\section{Orbital waves in the $120^\circ$ model: definitions and result}

Each of the $N$ sites of a simple cubic lattice carries a pseudospin $\mathbf T_j$ of length $S$, with $[T^x,T^y]=\mathrm iT^z$ and $\hbar=1$. For $S=1/2$ it describes an $e_g$ doublet: the orbital $\cos(\theta/2)\,|3z^2-r^2\rangle+\sin(\theta/2)\,|x^2-y^2\rangle$ has its pseudospin at the angle $\theta$ from the $T^z$ axis towards the $T^x$ axis. We keep $S$ general and expand in $1/S$, at zero temperature. The Hamiltonian is
\begin{equation}
H=K\sum_{j,\gamma}\tau_j^\gamma\tau_{j+\gamma}^\gamma ,\qquad
\tau^\gamma=T^z\cos\theta_\gamma+T^x\sin\theta_\gamma ,\qquad K>0 .
\label{eq:model}
\end{equation}
Here $\gamma=x,y,z$ labels the bond direction, $j+\gamma$ is the neighbour of $j$ in the positive direction, and $\theta_z=0$, $\theta_x=2\pi/3$, $\theta_y=-2\pi/3$. Each bond is counted once. The lattice constant is one, the boundaries are periodic with even lengths, and $N\to\infty$. Angular brackets denote the average over the Brillouin zone.

Rotate the pseudospins of one sublattice by $\pi$ about $T^y$. This reverses every $\tau^\gamma$ on that sublattice, so $K$ becomes $-K$ and a staggered state becomes uniform. All wave vectors below refer to this rotated frame; for the components $T^x$ and $T^z$ of the original frame they are shifted by $(\pi,\pi,\pi)$.

Write $\phi_\gamma=\theta-\theta_\gamma$. Since the three axes are equally spaced,
\begin{equation}
\sum_\gamma\cos2\phi_\gamma=\sum_\gamma\sin2\phi_\gamma=0,\qquad
\sum_\gamma\cos^22\phi_\gamma=\frac32,\qquad
\prod_\gamma\sin\phi_\gamma=-\frac14\sin3\theta .
\label{eq:trig}
\end{equation}
The first two sums give $\sum_\gamma(\tau^\gamma)^2=\frac32[(T^x)^2+(T^z)^2]$. Completing the square on each bond then turns the rotated Hamiltonian into
\begin{equation}
H=\frac K2\sum_{j,\gamma}\left(\tau_j^\gamma-\tau_{j+\gamma}^\gamma\right)^2
-\frac{3K}2\sum_j\left[(T_j^x)^2+(T_j^z)^2\right].
\label{eq:squares}
\end{equation}
For classical vectors, a uniform state in the $T^xT^z$ plane minimises both terms at once. The staggered states of \eqref{eq:model} are therefore classical ground states for every $\theta$, with the energy per site $\varepsilon_{\rm cl}=-\frac32KS^2$.

The fluctuations about these states will involve the quantities
\begin{equation}
\Omega=3KS,\qquad w_\gamma=\frac23\sin^2\phi_\gamma,\qquad
\Gamma_{\mathbf k}=\sum_\gamma w_\gamma\cos k_\gamma .
\label{eq:defs}
\end{equation}
The weights $w_\gamma=(1-\cos2\phi_\gamma)/3$ are non-negative. By \eqref{eq:trig} they obey $\sum_\gamma w_\gamma^2=1/2$ and
\begin{equation}
\sum_\gamma w_\gamma=1,\qquad
\sum_{\alpha<\beta}w_\alpha w_\beta=\frac14,\qquad
p\equiv w_xw_yw_z=\frac{\sin^23\theta}{54}.
\label{eq:sym}
\end{equation}

The result to be derived has two parts. First, the orbital waves have the frequency
\begin{equation}
\omega_{\mathbf k}=3KS\sqrt{1-\frac23\sum_\gamma\sin^2(\theta-\theta_\gamma)\cos k_\gamma}
=\Omega\sqrt{1-\Gamma_{\mathbf k}} .
\label{eq:omega}
\end{equation}
At $\theta=0$ the weights are $w_z=0$ and $w_x=w_y=1/2$, so that
\begin{equation}
\omega_{\mathbf k}=3KS\sqrt{1-\tfrac12(\cos k_x+\cos k_y)} ,
\label{eq:flat}
\end{equation}
which is independent of $k_z$ and vanishes on the line $k_x=k_y=0$. Second, the energy per site $\varepsilon(\theta)$, taken to order $S$, is lowest at $\theta=n\pi/3$ with integer $n$. This lifting of a classical degeneracy by fluctuations is called order by disorder. For $S=1/2$ the selected state $\theta=0$ alternates the orbitals $3z^2-r^2$ and $x^2-y^2$ on the two sublattices.

\section{Route 1: bosons and the zero-point sum}

\subsection{Spectrum}

Introduce the components along and across the ordered direction, $T^\parallel=T^z\cos\theta+T^x\sin\theta$ and $T^\perp=T^x\cos\theta-T^z\sin\theta$. Then $\tau^\gamma=T^\parallel\cos\phi_\gamma-T^\perp\sin\phi_\gamma$, and with $l=j+\gamma$ the rotated Hamiltonian is
\begin{equation}
H=-K\sum_{j,\gamma}\Big[\cos^2\!\phi_\gamma\,T_j^\parallel T_l^\parallel
+\sin^2\!\phi_\gamma\,T_j^\perp T_l^\perp
-\tfrac12\sin2\phi_\gamma\,\big(T_j^\parallel T_l^\perp+T_j^\perp T_l^\parallel\big)\Big].
\label{eq:local}
\end{equation}
The Holstein--Primakoff representation by bosons $a_j$ gives
\begin{equation}
T_j^\parallel=S-a_j^\dagger a_j,\qquad
T_j^\perp=\sqrt{S/2}\,\big(a_j+a_j^\dagger\big)+O(S^{-1/2}).
\end{equation}
We sort the terms by powers of $S$. The order $S^2$ is $N\varepsilon_{\rm cl}$. The order $S^{3/2}$ comes from the mixed term; it is proportional to $\sum_\gamma\sin2\phi_\gamma$ and vanishes. The next contribution of the mixed term is of order $S^{1/2}$ and is dropped. Each site has two bonds of each direction, and $\sum_\gamma\cos^2\phi_\gamma=3/2$, so the order $S$ is
\begin{equation}
H_2=3KS\sum_ja_j^\dagger a_j-\frac{KS}2\sum_{j,\gamma}\sin^2\!\phi_\gamma\,
\big(a_j+a_j^\dagger\big)\big(a_l+a_l^\dagger\big).
\end{equation}
Fourier transform and bring the operators to normal order. The constant that arises is proportional to $\langle\Gamma_{\mathbf k}\rangle=0$, which leaves
\begin{equation}
H_2=\sum_{\mathbf k}\Big[A_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k}
+\tfrac12B_{\mathbf k}\big(a_{\mathbf k}a_{-\mathbf k}+a_{\mathbf k}^\dagger a_{-\mathbf k}^\dagger\big)\Big],
\end{equation}
with $A_{\mathbf k}=\Omega(1-\Gamma_{\mathbf k}/2)$ and $B_{\mathbf k}=-\Omega\Gamma_{\mathbf k}/2$. The Bogoliubov transformation $a_{\mathbf k}=b_{\mathbf k}\cosh\eta_{\mathbf k}-b_{-\mathbf k}^\dagger\sinh\eta_{\mathbf k}$ removes the pair terms if $\tanh2\eta_{\mathbf k}=B_{\mathbf k}/A_{\mathbf k}$. This can be solved wherever $\Gamma_{\mathbf k}<1$, that is, outside a set of zero measure. We obtain
\begin{equation}
H_2=\sum_{\mathbf k}\Big[\omega_{\mathbf k}b_{\mathbf k}^\dagger b_{\mathbf k}
+\tfrac12(\omega_{\mathbf k}-A_{\mathbf k})\Big],\qquad
\omega_{\mathbf k}^2=A_{\mathbf k}^2-B_{\mathbf k}^2=\Omega^2(1-\Gamma_{\mathbf k}),
\end{equation}
which proves \eqref{eq:omega}. Because $\langle A_{\mathbf k}\rangle=\Omega$, the vacuum of the $b$ bosons has the energy per site
\begin{equation}
\varepsilon(\theta)=\varepsilon_{\rm cl}+\frac\Omega2\,[f(\theta)-1],\qquad
f(\theta)=\big\langle\sqrt{1-\Gamma_{\mathbf k}}\big\rangle .
\label{eq:zp}
\end{equation}

\subsection{Selection of the angle}

For $y\ge0$ we have $\sqrt y=(2\sqrt\pi)^{-1}\int_0^\infty(1-e^{-ty})\,t^{-3/2}dt$. With $y=1-\Gamma_{\mathbf k}$ the zone average of the exponential factorises into modified Bessel functions, since $\langle e^{x\cos k}\rangle=I_0(x)$. Subtracting the same formula for $y=1$ gives
\begin{equation}
f(\theta)=1-\frac1{2\sqrt\pi}\int_0^\infty\frac{e^{-t}}{t^{3/2}}\,[Z(t)-1]\,dt,\qquad
Z(t)=\prod_\gamma I_0(tw_\gamma).
\label{eq:bessel}
\end{equation}
By \eqref{eq:sym} the weights are the roots of $P(w)=w(w-\frac12)^2-p$. Hence $Z$ depends on $\theta$ through the single number $p$. For $0<p<1/54$ the roots are distinct and move according to $dw_\gamma/dp=1/P'(w_\gamma)$. With $R=I_0'/I_0$,
\begin{equation}
\frac{\partial\ln Z}{\partial p}=t\sum_\gamma\frac{R(tw_\gamma)}{P'(w_\gamma)}
=\frac{t^3}2R''(\xi).
\label{eq:divided}
\end{equation}
In the last step we recognised the sum as the second divided difference of $R(tw)$ at the three roots. By the mean value theorem for divided differences, $\xi$ lies between the smallest and the largest $tw_\gamma$.

It remains to find the sign of $R''$. The function $R(x)$ is the mean of $\cos k$ with the weight $e^{x\cos k}$, and $R'(x)$ is its variance. Thus $R'>0$, and $R(0)=0$ implies $R>0$ for $x>0$. Bessel's equation gives $R'=1-R/x-R^2$. Differentiate this twice, and use the first derivative to eliminate $R/x^2-R'/x$. The outcome is $R'''+(3/x+2R)R''=-4RR'/x-2R'^2$, or
\begin{equation}
\frac d{dx}\big(x^3I_0^2R''\big)=-x^2I_0^2\big(4RR'+2xR'^2\big)<0 .
\end{equation}
The bracket on the left vanishes at $x=0$, so $R''<0$ for all $x>0$.

By \eqref{eq:divided}, $Z(t)$ decreases with $p$ at every $t>0$. By \eqref{eq:bessel}, $f$ then increases strictly with $p=\sin^2(3\theta)/54$. The energy \eqref{eq:zp} has its minima at $\theta=n\pi/3$ and its maxima halfway between them.

\section{Route 2: precession and the fluctuation determinant}

\subsection{Spectrum}

This route uses spin coherent states in place of bosons. Label the state of site $j$ by the vector
\begin{equation}
(T^x,T^y,T^z)=S\Big(\sqrt{1-m_j^2}\,\sin(\theta+u_j),\;m_j,\;\sqrt{1-m_j^2}\,\cos(\theta+u_j)\Big).
\end{equation}
The angle $u_j$ describes a rotation about $T^y$, and $Sm_j$ is its conjugate momentum. Every term of \eqref{eq:model} is a product of components on two different sites. Its expectation value in a product of coherent states is therefore the classical energy, which we may write in the form \eqref{eq:squares}.

To first order in the deviations, $\tau_j^\gamma-\tau_{j+\gamma}^\gamma=-S\sin\phi_\gamma\,(u_j-u_{j+\gamma})$. The second term of \eqref{eq:squares} equals $-\frac32KS^2\sum_j(1-m_j^2)$. The energy above the classical minimum is thus, to second order,
\begin{equation}
\begin{split}
E_2&=\frac{3KS^2}2\sum_jm_j^2+\frac{KS^2}2\sum_{j,\gamma}\sin^2\!\phi_\gamma\,(u_j-u_{j+\gamma})^2\\
&=\frac{S\Omega}2\sum_{\mathbf k}\Big[|m_{\mathbf k}|^2+(1-\Gamma_{\mathbf k})|u_{\mathbf k}|^2\Big].
\end{split}
\label{eq:E2}
\end{equation}
The second line uses $\sum_\gamma w_\gamma(1-\cos k_\gamma)=1-\Gamma_{\mathbf k}$. Hamilton's equations, $S\dot u_j=\partial E_2/\partial m_j$ and $S\dot m_j=-\partial E_2/\partial u_j$, become
\begin{equation}
\dot u_{\mathbf k}=\Omega\,m_{\mathbf k},\qquad
\dot m_{\mathbf k}=-\Omega\,(1-\Gamma_{\mathbf k})\,u_{\mathbf k}.
\end{equation}
Eliminating $m_{\mathbf k}$ gives an oscillator with the frequency \eqref{eq:omega}. The first line of \eqref{eq:E2} also explains \eqref{eq:flat}. The stiffness of a bond is proportional to $\sin^2\phi_\gamma$, which vanishes for the $z$ bonds at $\theta=0$. The $xy$ layers then oscillate independently at this order.

\subsection{Selection of the angle}

In the coherent-state path integral, with imaginary time $t$, the quadratic action consists of the Berry term and the energy:
\begin{equation}
\mathcal A=\int dt\,\Big[-\mathrm iS\sum_jm_j\,\partial_tu_j+E_2\Big].
\end{equation}
The Gaussian integral over $m_j$ does not involve $\theta$. It replaces the Berry term and the $m_j^2$ term by $S(\partial_tu_j)^2/2\Omega$. A mode of $u$ with wave vector $\mathbf k$ and Matsubara frequency $\Omega\nu$ then has an action proportional to $\nu^2+1-\Gamma_{\mathbf k}$.

Integration over $u$ adds half the logarithm of this factor, per mode, to minus the logarithm of the partition function. We take the integration measure to be independent of $\theta$, so that it cancels in differences. At zero temperature the frequency sum becomes $\Omega\int d\nu/2\pi$ over the real line. The integrand is even in $\nu$, and so
\begin{equation}
\varepsilon(\theta)-\varepsilon(0)=\frac\Omega{2\pi}\int_0^\infty
\big[\Lambda_\theta(1+\nu^2)-\Lambda_0(1+\nu^2)\big]\,d\nu,\qquad
\Lambda_\theta(\zeta)=\big\langle\ln(\zeta-\Gamma_{\mathbf k})\big\rangle .
\label{eq:det}
\end{equation}
We now show that the integrand is non-negative at each frequency.

Write $\sum_\gamma w_\gamma e^{\mathrm ik_\gamma}=re^{\mathrm i\chi}$, so that $\Gamma_{\mathbf k}=r\cos\chi$ with $0\le r\le1$. A common shift of $k_x$, $k_y$ and $k_z$ preserves the zone average and $r$, and it shifts $\chi$. We may therefore average over $\chi$ first. For $\zeta>1$ this gives
\begin{equation}
\Lambda_\theta(\zeta)=\big\langle h(r^2)\big\rangle,\qquad
h(s)=\int_0^{2\pi}\frac{d\chi}{2\pi}\ln\big(\zeta-\sqrt s\cos\chi\big)
=\ln\frac{\zeta+\sqrt{\zeta^2-s}}2 .
\end{equation}
The function $h$ is strictly concave on $0\le s\le1$, because it is an increasing concave function of the strictly concave function $\sqrt{\zeta^2-s}$.

Next expand the squared modulus, $r^2=\frac12+2\sum_{\alpha<\beta}w_\alpha w_\beta\cos(k_\alpha-k_\beta)$. By \eqref{eq:sym} the three numbers $\lambda_{\alpha\beta}=4w_\alpha w_\beta$ are non-negative and add up to one. Hence $r^2$ is a convex combination,
\begin{equation}
r^2=\sum_{\alpha<\beta}\lambda_{\alpha\beta}\cos^2\frac{k_\alpha-k_\beta}2 .
\end{equation}
Apply Jensen's inequality at each $\mathbf k$ and then average over the zone. Each difference $k_\alpha-k_\beta$ is uniformly distributed modulo $2\pi$, so the three terms have the same average:
\begin{equation}
\Lambda_\theta(\zeta)\ge\sum_{\alpha<\beta}\lambda_{\alpha\beta}
\Big\langle h\Big(\cos^2\frac{k_\alpha-k_\beta}2\Big)\Big\rangle
=\int_0^{2\pi}\frac{dq}{2\pi}\,h\Big(\cos^2\frac q2\Big)=\Lambda_0(\zeta).
\label{eq:jensen}
\end{equation}
The last equality holds because at $\theta=0$ we have $\lambda_{xy}=1$ and the other two coefficients vanish.

If all three weights are positive, strict concavity makes the inequality strict. If one weight vanishes, a single $\lambda_{\alpha\beta}$ survives and equality holds. A weight vanishes when $\sin(\theta-\theta_\gamma)=0$ for some $\gamma$, which means $\theta=n\pi/3$. By \eqref{eq:det}, these six directions have equal energy, and every other direction lies higher.

\section{The triangular layer}

As an orbital-only model for a nickel layer of LiNiO$_2$ or NaNiO$_2$ we assume a triangular lattice of pseudospins with
\begin{equation}
H_\triangle=J\sum_{j,\gamma}\big(\tau_j^\alpha\tau_{j+\gamma}^\beta+\tau_j^\beta\tau_{j+\gamma}^\alpha\big),\qquad J>0,
\label{eq:tri}
\end{equation}
where $\alpha$ and $\beta$ are the two labels other than $\gamma$. The bond form and the sign of $J$ are assumptions, and the results below are those of this model. The labels now denote three bond vectors $\mathbf a_\gamma$ that add up to zero. The phases $k_\gamma=\mathbf k\cdot\mathbf a_\gamma$ thus obey $k_x+k_y+k_z=0$. We expand about the uniform state at the angle $\theta$, without a sublattice rotation.

In the components of \eqref{eq:local}, a bond has the coefficient $J(\cos2\phi_\gamma-\frac12)$ for $T^\parallel T^\parallel$, the coefficient $-J(\cos2\phi_\gamma+\frac12)$ for $T^\perp T^\perp$, and $-J\sin2\phi_\gamma$ for the mixed term. Summed over $\gamma$, the first gives $-3J/2$ and the last gives zero, as on the cubic lattice. The classical energy is $-\frac32JS^2$ for every $\theta$. The relation $\omega_{\mathbf k}=\Omega\sqrt{1-\Gamma_{\mathbf k}}$ and the energies \eqref{eq:zp} and \eqref{eq:det} carry over with $\Omega=3JS$ and
\begin{equation}
w_\gamma=\frac{1+2\cos2\phi_\gamma}3,\qquad
\sum_\gamma w_\gamma=1,\qquad
\sum_{\alpha<\beta}w_\alpha w_\beta=0,\qquad
w_xw_yw_z=-\frac4{27}\sin^23\theta .
\label{eq:triw}
\end{equation}

A weight can now be negative, so stability needs a proof. Put $d_x=1-e^{\mathrm ik_x}$ and $d_y=e^{\mathrm ik_x}(1-e^{\mathrm ik_y})$. Then $2(1-\Gamma_{\mathbf k})=w_x|d_x|^2+w_y|d_y|^2+w_z|d_x+d_y|^2$. This quadratic form has the determinant $\sum_{\alpha<\beta}w_\alpha w_\beta=0$ and the trace $1+w_z>0$. It is non-negative, and the frequencies are real. At $\theta=0$ we have $w_z=1$ and $w_x=w_y=0$, so $\omega_{\mathbf k}=3JS\sqrt{1-\cos k_z}$. The waves disperse along a single bond direction, and $f(0)=2\sqrt2/\pi$.

Both cubic selection proofs used three independent phases, so here we evaluate $G_\theta(\zeta)=\partial_\zeta\Lambda_\theta=\langle(\zeta-\Gamma_{\mathbf k})^{-1}\rangle$ directly. At fixed $k_z$, the sum $w_x\cos k_x+w_y\cos k_y$ is a sinusoid in the remaining variable, with the squared amplitude $w_x^2+w_y^2+2w_xw_y\cos k_z$. Averaging over that variable gives
\begin{equation}
G_\theta=\frac1\pi\int_0^\pi\frac{dk_z}{\sqrt{Q(\cos k_z)}},\qquad
Q(c)=(\zeta-w_zc)^2-w_x^2-w_y^2-2w_xw_yc .
\end{equation}
For $\zeta>1$ we have $Q(-1)=(\zeta+1-2w_x)(\zeta+1-2w_y)>0$. The substitution $\tan(k_z/2)=v/\sqrt{Q(-1)}$ turns the integrand into $2\,dv$ divided by the square root of $v^4+2(\zeta^2-\sum_\gamma w_\gamma^2)v^2+Q(1)Q(-1)$. The last term factorises as $(\zeta-1)\prod_\gamma(\zeta+1-2w_\gamma)$. Inserting \eqref{eq:triw},
\begin{equation}
G_\theta(\zeta)=\frac2\pi\int_0^\infty
\frac{dv}{\sqrt{(v^2+\zeta^2-1)^2+\frac{32}{27}(\zeta-1)\sin^23\theta}} .
\end{equation}
An integration by parts brings \eqref{eq:det} to the form
\begin{equation}
\varepsilon(\theta)-\varepsilon(0)=\frac\Omega\pi\int_0^\infty\nu^2
\big[G_0(1+\nu^2)-G_\theta(1+\nu^2)\big]\,d\nu .
\label{eq:tribar}
\end{equation}
Since $G_\theta$ decreases strictly with $\sin^23\theta$, the triangular model also selects $\theta=n\pi/3$.

The energy per site $\varepsilon(\theta)-\varepsilon(0)$, taken to order $S$, is plotted for both lattices over one period, $0\le\theta\le\pi/3$. The classical energy is the same at every angle, so the whole variation comes from the zero-point motion. Both curves have their minima at the ends of the interval and a barrier at $\theta=\pi/6$, of height $0.0053\,KS$ in the cubic model and $0.0371\,JS$ in the triangular one.

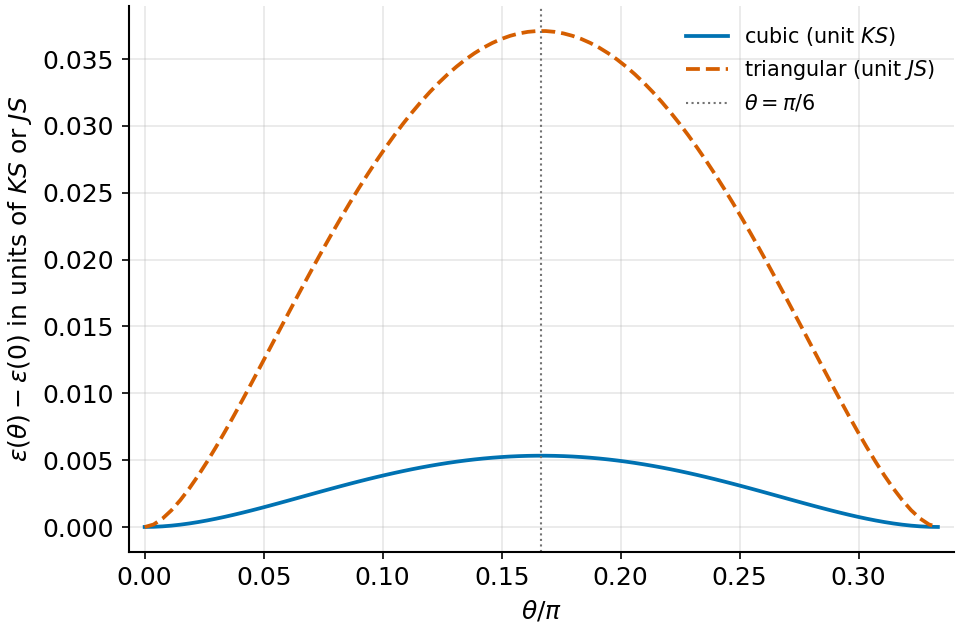

The table gives the values that follow from \eqref{eq:zp}, \eqref{eq:bessel} and \eqref{eq:tribar}. Energies are per site, in units of $KS$ for the cubic model and $JS$ for the triangular one.

\begin{center}
\begin{tabular}{lcccc}
Model & $f(0)$ & $f(\pi/6)$ & $\varepsilon(0)-\varepsilon_{\rm cl}$ & $\varepsilon(\pi/6)-\varepsilon(0)$\\
\hline
cubic & 0.9581 & 0.9616 & $-0.0629$ & 0.0053\\
triangular & 0.9003 & 0.9251 & $-0.1495$ & 0.0371
\end{tabular}
\end{center}

\section{What each route assumes}

\textbf{Both routes} assume the Hamiltonian \eqref{eq:model}, or \eqref{eq:tri} for the layer, at zero temperature on an infinite lattice. They keep the orders $S^2$ and $S$ of the energy. Using the formulas at $S=1/2$ is the further assumption that this truncation preserves the order of the energies. The comparison is made within the family of states described by one angle $\theta$: staggered on the cubic lattice and uniform on the triangular one.

\textbf{Route 1} assumes that the Holstein--Primakoff square root can be expanded, which requires a boson number small compared with $2S$. The harmonic vacuum has
\begin{equation}
\bar n=\big\langle\sinh^2\eta_{\mathbf k}\big\rangle
=\frac14\Big\langle(1-\Gamma_{\mathbf k})^{1/2}+(1-\Gamma_{\mathbf k})^{-1/2}\Big\rangle-\frac12 .
\end{equation}
In the cubic model at $\theta=0$ the singularity is $1/|\mathbf k|$ in two dimensions and is integrable, with $\bar n=0.061$ for every $S$. In the triangular model at $\theta=0$ it is $1/|k_z|$ in one dimension, and $\bar n$ diverges logarithmically. There the selection is a statement about the finite order-$S$ term of a formal expansion. Route 1 keeps track of operator order, so it yields the zero-point energy itself. Its selection proof needs the factorisation \eqref{eq:bessel} and non-negative weights whose sum and pair sum do not depend on $\theta$. It shows that the energy rises monotonically from $\theta=0$ to $\theta=\pi/6$.

\textbf{Route 2} assumes small, smooth paths about the ordered direction, a Gaussian action, and a measure independent of $\theta$. It yields energy differences. Its selection proof needs the invariance of the zone under a common shift of the three phases, non-negative weights, and the pair sum $1/4$ in \eqref{eq:sym}. It locates the global minima through \eqref{eq:jensen}, frequency by frequency.

The two energies agree. For $a,b\ge0$ we have $\int_0^\infty\ln[(\nu^2+a^2)/(\nu^2+b^2)]\,d\nu=\pi(a-b)$, so \eqref{eq:det} equals $\frac\Omega2[f(\theta)-f(0)]$, as \eqref{eq:zp} requires. The premise about the measure in Route 2 corresponds to a fact derived in Route 1: the ordering constant $-\langle A_{\mathbf k}\rangle/2=-\Omega/2$ does not depend on $\theta$.